\section{Electronic free energy and entropy of a metal at low temperature}

Consider $N$ independent electrons in a fixed volume $V$. Their one-electron levels do not change with temperature. The density of states $g(\varepsilon)$ counts both spins and refers to the whole system, so it has the unit of an inverse energy. The number of states below $\varepsilon$ is $n(\varepsilon)$, with $n'=g$, and the Fermi energy is defined by $n(E_F)=N$. The internal energy is $U$, the Helmholtz free energy is $F=U-TS$, the ground-state energy is $E_0$, and $k$ is the Boltzmann constant. Where no argument is written, $g$, $g'$ and $g''$ are taken at $E_F$. The result to be derived is
\begin{equation}
F-E_0=-\frac{\pi^2}{6}\,g\,(kT)^2,\qquad
U-E_0=+\frac{\pi^2}{6}\,g\,(kT)^2,\qquad
S=\frac{\pi^2}{3}\,g\,k^2T ,
\label{eq:result}
\end{equation}
to leading order in $T$ at fixed $N$ and $V$. The two energy shifts are opposite, so they cancel in $(U+F)/2$. For a smooth density of states the remainder of this average is of order $T^4$.

\subsection{First derivation: grand potential and Legendre transform}

\paragraph{Grand potential.} At chemical potential $\mu$ the grand potential of independent electrons is
\begin{equation}
\Omega(T,\mu)=-kT\int g(\varepsilon)\,
\ln\!\left[1+e^{-(\varepsilon-\mu)/kT}\right]d\varepsilon .
\end{equation}
Let $f=1/(e^{(\varepsilon-\mu)/kT}+1)$, and let $M(\varepsilon)$ be the integral of $n$ from the band bottom to $\varepsilon$, so that $M'=n$ and $M''=g$. Both $n$ and $M$ vanish at the band bottom, and $g$ is taken to grow no faster than a power of $\varepsilon$. Two integrations by parts then have no boundary terms:
\begin{equation}
\Omega=-\int n\,f\,d\varepsilon
=-\int M(\varepsilon)\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon .
\end{equation}

\paragraph{Expansion.} With $x=(\varepsilon-\mu)/kT$, the weight $-\partial f/\partial\varepsilon$ becomes the even function $w(x)=e^{-x}/(1+e^{-x})^2$. Its odd moments vanish. For $x>0$ the series $w=\sum_{l\ge1}(-1)^{l+1}l\,e^{-lx}$ gives the even ones:
\begin{equation}
\int_{-\infty}^{\infty}x^{2j}w\,dx
=2\,(2j)!\sum_{l=1}^{\infty}\frac{(-1)^{l+1}}{l^{2j}},
\qquad
\int x^2w\,dx=\frac{\pi^2}{3},\qquad
\int x^4w\,dx=\frac{7\pi^4}{15}.
\end{equation}
Let $g$ be smooth in a neighbourhood of $E_F$. Energies outside this neighbourhood carry a weight that falls exponentially in $1/T$, which is smaller than any power of $T$ as $T\to0$. Taylor expansion of $M$ about $\mu$ therefore yields
\begin{equation}
\Omega=-M(\mu)-\frac{\pi^2}{6}(kT)^2g(\mu)
-\frac{7\pi^4}{360}(kT)^4g''(\mu)+O(T^6).
\label{eq:omega}
\end{equation}

\paragraph{Fixed electron number.} The free energy is $F=\Omega+\mu N$, with $\mu$ fixed by $\partial\Omega/\partial\mu=-N$. This condition makes $\Omega+\mu N$ stationary in $\mu$. Write $\mu=E_F+\Delta$. An integration by parts gives the ground-state energy
\begin{equation}
E_0=\int^{E_F}\varepsilon\,g\,d\varepsilon=E_FN-M(E_F).
\end{equation}
The terms linear in $\Delta$ from $-M(\mu)$ and $\mu N$ cancel, because $M'(E_F)=N$. What remains is
\begin{equation}
\Omega+\mu N=E_0-\frac{g\Delta^2}{2}
-\frac{\pi^2}{6}(kT)^2\,(g+g'\Delta)
-\frac{7\pi^4}{360}(kT)^4g''+\dots
\end{equation}
Stationarity gives
\begin{equation}
\Delta=-\frac{\pi^2}{6}(kT)^2\,\frac{g'}{g},
\end{equation}
which is of order $T^2$, so the omitted terms are of order $T^6$. Insertion gives
\begin{equation}
F=E_0-\frac{\pi^2}{6}\,g\,(kT)^2+B\,(kT)^4+O(T^6),
\qquad
B=\frac{\pi^4}{360}\left(\frac{5g'^2}{g}-7g''\right).
\label{eq:F}
\end{equation}

\paragraph{Entropy and internal energy.} From $S=-(\partial F/\partial T)_{N,V}$ and $U=F+TS$,
\begin{align}
S&=\frac{\pi^2}{3}\,g\,k^2T-4B\,k^4T^3+O(T^5),\\
U&=E_0+\frac{\pi^2}{6}\,g\,(kT)^2-3B\,(kT)^4+O(T^6).
\end{align}
The leading terms are those of \eqref{eq:result}. The average of $U$ and $F$ is
\begin{equation}
\frac{U+F}{2}=E_0-B\,(kT)^4+O(T^6).
\label{eq:mean}
\end{equation}

\subsection{Second derivation: counting excitations at fixed number}

\paragraph{Levels.} This route works in the canonical ensemble and uses neither a chemical potential nor the function $f$. Its premise is a constant density of states $g$, represented by a ladder of single spin-orbitals with spacing $\delta=1/g$. In the ground state all spin-orbitals up to the Fermi level are filled. The uppermost $K$ electrons may be excited, the deeper ones stay in place, and the ladder continues upward without end.

\paragraph{Independent integers.} Number the movable electrons downward from the highest, and let the $i$th be raised by $\lambda_i$ steps. Since no two electrons share a spin-orbital, each excited configuration corresponds to one set of integers
\begin{equation}
\lambda_1\ge\lambda_2\ge\dots\ge\lambda_K\ge0 ,
\end{equation}
with excitation energy $\delta\sum_i\lambda_i$. Define $c_m=\lambda_m-\lambda_{m+1}$, with $\lambda_{K+1}=0$. The $c_m$ are non-negative integers that can be chosen independently, and
\begin{equation}
\sum_{i=1}^{K}\lambda_i=\sum_{m=1}^{K}m\,c_m .
\end{equation}
The partition function is therefore a product of geometric series:
\begin{equation}
Z=e^{-E_0/kT}\prod_{m=1}^{K}\frac{1}{1-e^{-m\delta/kT}} .
\label{eq:Z}
\end{equation}

\paragraph{Free energy and internal energy.} From $F=-kT\ln Z$ and $U=kT^2\,\partial\ln Z/\partial T$,
\begin{equation}
F-E_0=kT\sum_{m=1}^{K}\ln\!\left(1-e^{-m\delta/kT}\right),
\qquad
U-E_0=\sum_{m=1}^{K}\frac{m\delta}{e^{m\delta/kT}-1}.
\end{equation}
Put $y=\delta/kT$. The functions $-\ln(1-e^{-x})$ and $x/(e^x-1)$ are positive and decreasing for $x>0$. For either function $h$,
\begin{equation}
\int_y^{(K+1)y}h\,dx\;\le\;y\sum_{m=1}^{K}h(my)\;\le\;\int_0^{Ky}h\,dx .
\end{equation}
In the limit $y\to0$ with $Ky\to\infty$, both bounds tend to the integral from zero to infinity. Expansion in powers of $e^{-x}$ evaluates the two integrals:
\begin{equation}
-\int_0^\infty\ln(1-e^{-x})\,dx
=\int_0^\infty\frac{x\,dx}{e^x-1}
=\sum_{l=1}^{\infty}\frac{1}{l^2}=\frac{\pi^2}{6}.
\end{equation}
Each sum over $m$ contributes a factor $1/y=g\,kT$. Hence
\begin{equation}
F-E_0=-\frac{\pi^2}{6}\,g\,(kT)^2,\qquad
U-E_0=+\frac{\pi^2}{6}\,g\,(kT)^2 ,
\end{equation}
and $S=(U-F)/T=(\pi^2/3)\,g\,k^2T$, which is \eqref{eq:result}. In this limit the shifts of order $g(kT)^2$ cancel in $(U+F)/2$.

\paragraph{Unequal spacings.} Suppose instead that every spacing lies between $(1-\eta)\delta$ and $(1+\eta)\delta$, with $0\le\eta<1$. An excitation energy is the sum of the spacings that the electrons cross, so it lies between $1-\eta$ and $1+\eta$ times its value on the uniform ladder. The excitation part of $Z$ then lies between that of the uniform ladder at temperature $T/(1+\eta)$ and that at $T/(1-\eta)$. Since $\ln Z+E_0/kT$ is proportional to $T$ on the uniform ladder,
\begin{equation}
\frac{1}{1+\eta}\;\le\;
\frac{E_0-F}{(\pi^2/6)\,g\,(kT)^2}\;\le\;\frac{1}{1-\eta},
\qquad g=\frac1\delta .
\end{equation}
The free-energy law for constant $g$ is recovered as $\eta\to0$.

\subsection{A free-electron metal at its melting temperature}

Take a model fcc metal with an assumed 3 free electrons per atom, an assumed volume of 17 \AA$^3$ per atom and an assumed melting temperature of 900 K. The solid is considered at that temperature. For free electrons of mass $m_e$,
\begin{equation}
E_F=\frac{\hbar^2}{2m_e}\left(\frac{3\pi^2N}{V}\right)^{2/3},
\qquad
g(\varepsilon)=\frac{3N}{2E_F}\left(\frac{\varepsilon}{E_F}\right)^{1/2}.
\end{equation}
At $E_F$ this gives $g=3N/(2E_F)$, $g'=g/(2E_F)$ and $g''=-g/(4E_F^2)$, so that
\begin{equation}
B=\frac{\pi^4g}{120\,E_F^2}=\frac{\pi^4N}{80\,E_F^3}.
\end{equation}
The Fermi energy of the model is 11.5 eV above the band bottom, and $g$ is 0.392 states per eV and atom. The leading terms of \eqref{eq:result} give, per atom,
\begin{itemize}
\item $F-E_0$: −3.88 meV;
\item $U-E_0$: 3.88 meV;
\item $TS$: 7.76 meV, with $S/k$ equal to 0.100.
\end{itemize}
The term $-B(kT)^4$ in \eqref{eq:mean} is −87.5 neV per atom. Its magnitude is less than one thousandth of the leading shift of $F$. In this model the average $(U+F)/2$ thus removes the quadratic shift and leaves, through order $T^4$, an estimate slightly below $E_0$.

The plot below shows $U-E_0$, $F-E_0$ and their average through order $T^4$ for this model up to its melting temperature, with 3 free electrons and a volume of 17 \AA$^3$ per atom held fixed. The two shifts grow almost as mirror images, while their average cannot be told from zero on this scale.

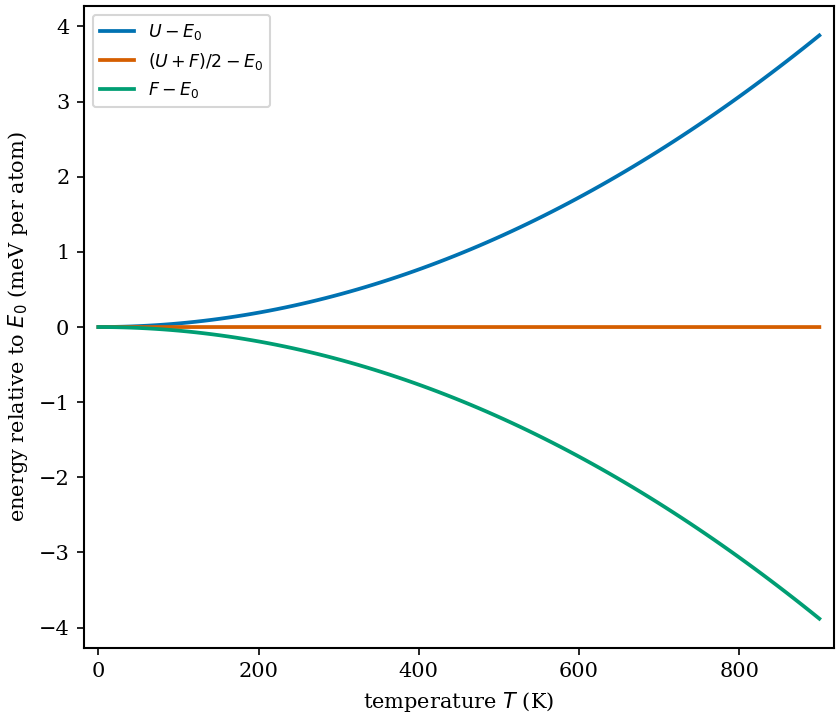

\subsection{What each route assumes}

Both routes assume independent electrons, levels that do not depend on temperature, a fixed volume and thermal equilibrium.

The first route also assumes a system large enough for the Legendre transform of $\Omega$ to give the free energy at fixed $N$. It requires $g$ to be positive and smooth near $E_F$, and it is an expansion for $T\to0$. In return it admits a sloping or curved density of states and supplies the coefficient $B$.

The second route fixes $N$ from the start. It assumes a uniform ladder and the limits $\delta\ll kT\ll K\delta$. Applied to the free-electron metal, it replaces $g(\varepsilon)$ by its value at $E_F$. Equation \eqref{eq:F} shows that this replacement preserves the $T^2$ term, which contains $g(E_F)$ alone, and loses the $T^4$ term, which contains $g'$ and $g''$. For constant $g$ the first route gives $B=0$, in agreement with the ladder.